## The sum and its denominator

**Student:** Direct RPA adds the ring diagrams to the Hartree–Fock energy expression. Why should the lattice energy of solid CO₂ need a further term made of single excitations?

**Lecturer:** Because that expression is evaluated with Kohn–Sham orbitals. Take clamped nuclei, zero temperature and a finite orthonormal basis of spin orbitals, with $i,j$ occupied and $a,b$ virtual in the Kohn–Sham determinant $\Phi$. They diagonalise the Kohn–Sham operator $h$, with eigenvalues $\epsilon_p$ and, to begin with, a positive gap. Let $f$ be the Fock operator built from the occupied orbitals.

In normal order with respect to $\Phi$, the perturbation has a two-electron part, which makes the rings, and a one-electron part $f-h$. Write $f-h=W+V$, where $W$ holds the occupied–occupied and virtual–virtual blocks and $V$ the mixed blocks. Since $h$ is diagonal, $V_{ia}=f_{ia}$, and second order in $V$ gives the single-excitation (SE) energy

$$E_{\rm SE}=\sum_{ia}\frac{|f_{ia}|^2}{\epsilon_i-\epsilon_a}.$$

**Student:** If one of those denominators goes to zero at fixed numerator, your correction is infinite.

**Lecturer:** So we sum all diagrams with two $V$ vertices, any number of $W$ vertices and no two-electron vertex. Attach a factor $\lambda$ to $W$. The operator $h+\lambda W$ conserves the numbers of particles and holes, so $\Phi$ remains an eigenstate. The operator $V$ turns $\Phi$ into single excitations with amplitudes $s_{ai}=f_{ai}$. Among these the matrix of excitation energies is $D+\lambda K$, with

$$D_{ai,bj}=(\epsilon_a-\epsilon_i)\delta_{ab}\delta_{ij},\qquad K_{ai,bj}=W_{ab}\delta_{ij}-W_{ji}\delta_{ab}.$$

Second order in $V$ now gives

$$E(\lambda)=-s^\dagger(D+\lambda K)^{-1}s=-\sum_{m=0}^{\infty}(-\lambda)^m\,s^\dagger D^{-1}(KD^{-1})^m s,$$

where the last form holds for small enough $\lambda$. Term $m$ contains $m$ insertions of $W$ on the particle or hole line. At $\lambda=1$,

$$(D+K)_{ai,bj}=f_{ab}\delta_{ij}-f_{ji}\delta_{ab}.$$

Diagonalise the occupied and virtual blocks of $f$ separately, and mark that basis with a tilde. Then $D+K$ is diagonal, and the renormalised single-excitation (rSE) energy is

$$E_{\rm rSE}=\sum_{ia}\frac{|\tilde f_{ia}|^2}{\tilde f_{ii}-\tilde f_{aa}}.$$

**Student:** You have traded one denominator for another. Why can't the new one vanish?

**Lecturer:** It can, so we need a premise: the Fock gap $\gamma_F=\min_a\tilde f_{aa}-\max_i\tilde f_{ii}$ is positive. Rotations within the blocks preserve $\sum|f_{ia}|^2$, hence

$$0\le -E_{\rm rSE}\le\frac{1}{\gamma_F}\sum_{ia}|f_{ia}|^2 .$$

The Kohn–Sham eigenvalues have dropped out. The term stays finite when the Kohn–Sham gap closes, provided $\gamma_F$ stays away from zero and the couplings stay bounded.

## One pair: two dimensionless ratios

**Student:** A bound doesn't tell me when the resummation matters. What is the control parameter?

**Lecturer:** Take one occupied and one virtual spin orbital. There are three energies: the Kohn–Sham gap $\Delta$, the shift $u=W_{aa}-W_{ii}$, which I take positive, and the coupling $v=|f_{ia}|$. The Fock gap is $G=\Delta+u$. An energy built from these is homogeneous of degree one in them, so it equals $G$ times a function of two ratios,

$$x=\frac{u}{\Delta},\qquad y=\frac{v}{G}.$$

In particular $E_{\rm SE}=-v^2/\Delta$ and $E_{\rm rSE}=-Gy^2=E_{\rm SE}/(1+x)$. Expanding in $x$ or in $1/x$ gives

$$E_{\rm rSE}=-\frac{v^2}{\Delta}\left[1-x+O(x^2)\right]\quad(x\ll1),$$

$$E_{\rm rSE}=-\frac{v^2}{u}\left[1-\frac1x+O(x^{-2})\right]\quad(x\gg1).$$

The leading forms cross at $x=1$, where the energy is half of either. Closing $\Delta$ at fixed $u$ and $v$ leaves $-v^2/u$.

**Student:** But your diagrams form a geometric series in $-x$. Its first $M$ terms add up to

$$E_M=E_{\rm rSE}\left[1-(-x)^M\right],$$

which has no limit for $x\ge1$. You are using the sum where the series fails.

**Lecturer:** There the sum is defined by continuation in $\lambda$. In the general problem,

$$D+\lambda K=(1-\lambda)D+\lambda(D+K).$$

When both gaps are positive, this matrix is positive definite for $0\le\lambda\le1$. The rational function $E(\lambda)$ therefore has no pole between the starting point and the value we want. For one pair, the pole that limits the series lies at $\lambda=-1/x$, on the negative axis. You can also avoid the series altogether by taking $h+W$ as the unperturbed operator, for which $E_{\rm rSE}$ is the second-order energy.

## Weak and strong coupling

**Student:** You still stop at second order in $V$. What happens if $y$ is large?

**Lecturer:** Keep $f$ frozen and diagonalise its $2\times2$ matrix, which includes all orders in $V$. The occupied eigenvalue moves by

$$E_f=\frac G2-\sqrt{\frac{G^2}{4}+v^2},\qquad r\equiv\frac{E_f}{E_{\rm rSE}}=\frac{2}{1+\sqrt{1+4y^2}}.$$

Expanding the root in the two regimes gives

$$E_f=-\frac{v^2}{G}\left[1-y^2+2y^4+O(y^6)\right]\quad(y\ll1),$$

$$E_f=-v\left[1-\frac1{2y}+\frac1{8y^2}+O(y^{-4})\right]\quad(y\gg1).$$

The leading forms cross at $y=1$, while the branch point at $y^2=-1/4$ limits the weak-coupling series to radius $1/2$. The ratio obeys $r=1-y^2r^2$ and lies between 0 and 1, so $1-y^2<r<1$. Thus rSE overestimates the lowering in this frozen-$f$ problem by a fraction of its own value smaller than $y^2$. If the Fock gap closes at fixed $v$, $E_{\rm rSE}$ diverges while $E_f$ tends to $-v$.

## Band width

**Student:** A crystal has bands. When its gap closes, the denominator vanishes at a band edge, and the integral might converge without any renormalisation.

**Lecturer:** Test that on a model. Let each molecule contribute $n$ identical, independent pairs, with flat occupied bands. At each crystal momentum, one occupied state couples to one virtual state, with $v$ and $u$ independent of momentum. Let the excitation energies be $C+w\xi$, with centre $C$, half-width $w$ and normalised distribution

$$\rho(\xi)=\frac2\pi\sqrt{1-\xi^2},\qquad -1\le\xi\le1 .$$

The centre is $C_{\rm KS}$ for SE and $C_{\rm KS}+u$ for rSE, and the corresponding gap is $\gamma=C-w$. The energy per molecule is $-nv^2g(C,w)$, where

$$g(C,w)=\int_{-1}^{1}\frac{\rho(\xi)\,d\xi}{C+w\xi}=\frac{2}{C+\sqrt{C^2-w^2}}.$$

To do the integral, put $\xi=\cos\theta$, divide $1-\xi^2$ by $C+w\xi$, and use $\int_0^\pi d\theta/(C+w\cos\theta)=\pi/\sqrt{C^2-w^2}$.

The new ratio is $w/\gamma$, and its two regimes are

$$g=\frac1C\left[1+\frac{w^2}{4C^2}+O\!\left(\frac{w^4}{C^4}\right)\right]\quad(w\ll\gamma),$$

$$g=\frac2w\left[1-\sqrt{\frac{2\gamma}{w}}+O\!\left(\frac\gamma w\right)\right]\quad(w\gg\gamma).$$

The limiting forms $1/\gamma$ and $2/w$ cross at $w=2\gamma$.

**Student:** Then I was right. At zero Kohn–Sham gap, $E_{\rm SE}=-2nv^2/w$, which is finite.

**Lecturer:** For this band edge, yes. But look at the diagrams with one $W$ insertion, which give the term linear in $u$. Since $\partial g/\partial C=-g/\sqrt{C^2-w^2}$, that term is

$$\frac{nv^2u\,g(C_{\rm KS},w)}{\sqrt{C_{\rm KS}^2-w^2}}\simeq\frac{\sqrt2\,nv^2u}{w^{3/2}\,\gamma_{\rm KS}^{1/2}}\qquad(\gamma_{\rm KS}\ll w).$$

It diverges as the Kohn–Sham gap $\gamma_{\rm KS}$ closes. The branch point of $g(C_{\rm KS}+u,w)$ at $u=-\gamma_{\rm KS}$ shrinks the radius of the series to zero. The resummed energy tends to $-nv^2g(w+u,w)$, whose magnitude is at most $nv^2/u$.

## The lattice energy

**Student:** A lattice energy is a difference. Can't I take the SE contribution and divide it by $1+x$?

**Lecturer:** Take the difference first. Define the lattice energy as the energy per molecule of the crystal minus that of a free molecule, so that negative contributions bind. Give the free molecule $n$ pairs with gap $\Delta$, shift $u$ and coupling $v_0$. In the crystal, let intermolecular couplings raise the squared coupling to $v^2=v_0^2+t^2$. Let the centre of the excitation energies move by $d$, with $u$ unchanged. The singles contribute

$$\delta(P)=-n\left[v^2g(P+d,w)-\frac{v_0^2}{P}\right],$$

where $P=\Delta$ for SE and $P=G$ for rSE. To first order in $d/P$ and $w^2/P^2$,

$$\delta(P)\simeq-\frac{nt^2}{P}+\frac{nv^2d}{P^2}-\frac{nv^2w^2}{4P^3}.$$

Renormalisation divides the coupling term by $1+x$, the shift term by $(1+x)^2$ and the width term by $(1+x)^3$. For $t\ll v$, the shift term matches the coupling term in magnitude at $|d|=Pt^2/v^2$, and the width term matches it at $w=2Pt/v$. Both crossovers move outward by the factor $1+x$.

**Student:** At least the sign is safe, because both energies are negative.

**Lecturer:** Their difference can have either sign. The closed form of $g$ gives $C=1/g+w^2g/4$. For $w<P$, inserting $g=v_0^2/(Pv^2)$ locates the zero of $\delta$ at

$$d_*=\frac{Pt^2}{v_0^2}+\frac{w^2v_0^2}{4Pv^2}.$$

Since $g$ falls as $C$ rises, the singles bind for $d<d_*$ and repel for $d>d_*$.

## Numbers for a model of solid CO₂

**Student:** Which regime is the CO₂ crystal in?

**Lecturer:** I can answer for a model of it in which every parameter is assumed, so the results belong to the model. For the molecule take $n$ = 8 spin-orbital pairs, $\Delta$ = 8 eV, $u$ = 10 eV and $v_0$ = 0.4 eV. For the crystal take $t$ = 0.1 eV, $d$ = −0.2 eV and $w$ = 1 eV.

The free molecule has $G$ = 18 eV, $x$ = 1.25 and $y$ = 0.0222. It lies beyond the crossover in $x$ and on the weak-coupling side in $y$. Its SE energy is −160 meV and its rSE energy is −71.1 meV. The first ten terms of the divergent series add up to 591 meV, which has the wrong sign.

The crystal has a Kohn–Sham gap of 6.80 eV and a Fock gap of 16.8 eV. The ratios $w/\gamma$ are 0.147 and 0.0595, both on the narrow-band side. The contributions to the lattice energy, in meV per molecule, are:

| Term | SE | rSE | SE/rSE |
|---|---|---|---|
| Coupling | −10 | −4.44 | 2.25 |
| Shift | −4.25 | −0.840 | 5.06 |
| Width | −0.664 | −0.0583 | 11.4 |
| Sum of the three | −14.9 | −5.34 | 2.79 |
| Unexpanded $\delta$ | −15.1 | −5.35 | 2.82 |

The rSE contribution is −0.517 kJ/mol, against −1.46 kJ/mol for SE. Your division by $1+x$ would give −0.647 kJ/mol, which binds more than rSE does.

**Student:** You subtracted two larger energies. The higher orders in $V$ could matter more in the difference.

**Lecturer:** Replace $-v^2/G$ by $E_f$ for each pair, in the molecule and under the band integral. The contribution becomes −5.348 meV instead of −5.354 meV, a reduction in magnitude of 0.11%. That exceeds the molecular $y^2$, which is 0.049%, but it stays below one percent.

The choice of denominator can change the sign itself. The zero lies at $d_*$ = 0.529 eV for SE and at 1.14 eV for rSE. For a shift between these values, SE repels while rSE binds.

**Student:** And if I widen the band until the Kohn–Sham gap closes?

**Lecturer:** With the other parameters fixed, that happens at $w=\Delta+d$ = 7.80 eV, where the Fock gap equals $u$. The SE contribution grows to −189 meV, which is 12.5 times its former value, and its first correction in $u$ diverges. The rSE contribution reaches −9.36 meV, or 1.75 times its former value, because every one of its denominators is still at least 10 eV in magnitude.

Compare SE with rSE as the band widens: the plot shows each binding contribution $-\delta$ and its three-term expansion up to the closing of the Kohn–Sham gap at $w$ = 7.80 eV, with $d$ = −0.2 eV, $u$ = 10 eV and the other parameters fixed. Beyond the crossover $w=2\gamma_{\rm KS}$, at 5.20 eV, the SE curve climbs steeply away from its expansion. The rSE curve stays on the narrow-band side throughout, and its expansion falls short by only 5.7% even where the Kohn–Sham gap closes.

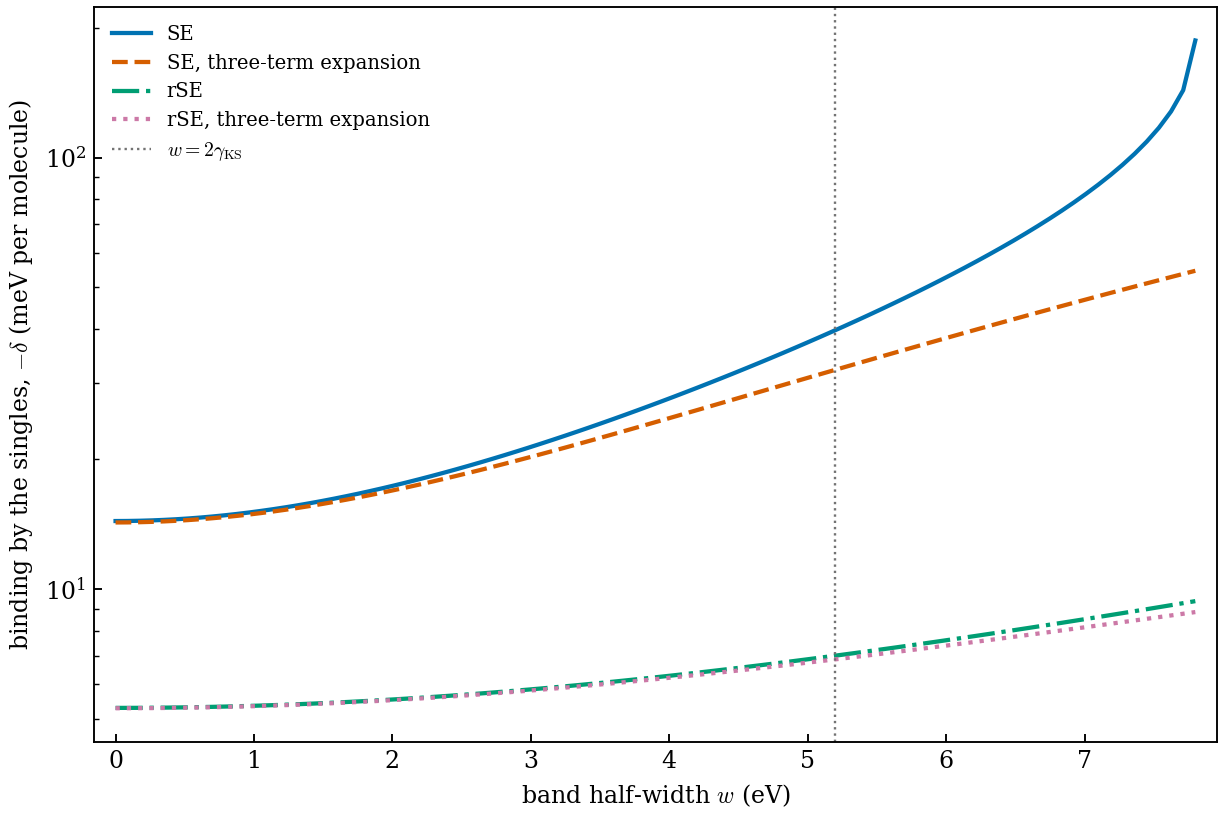

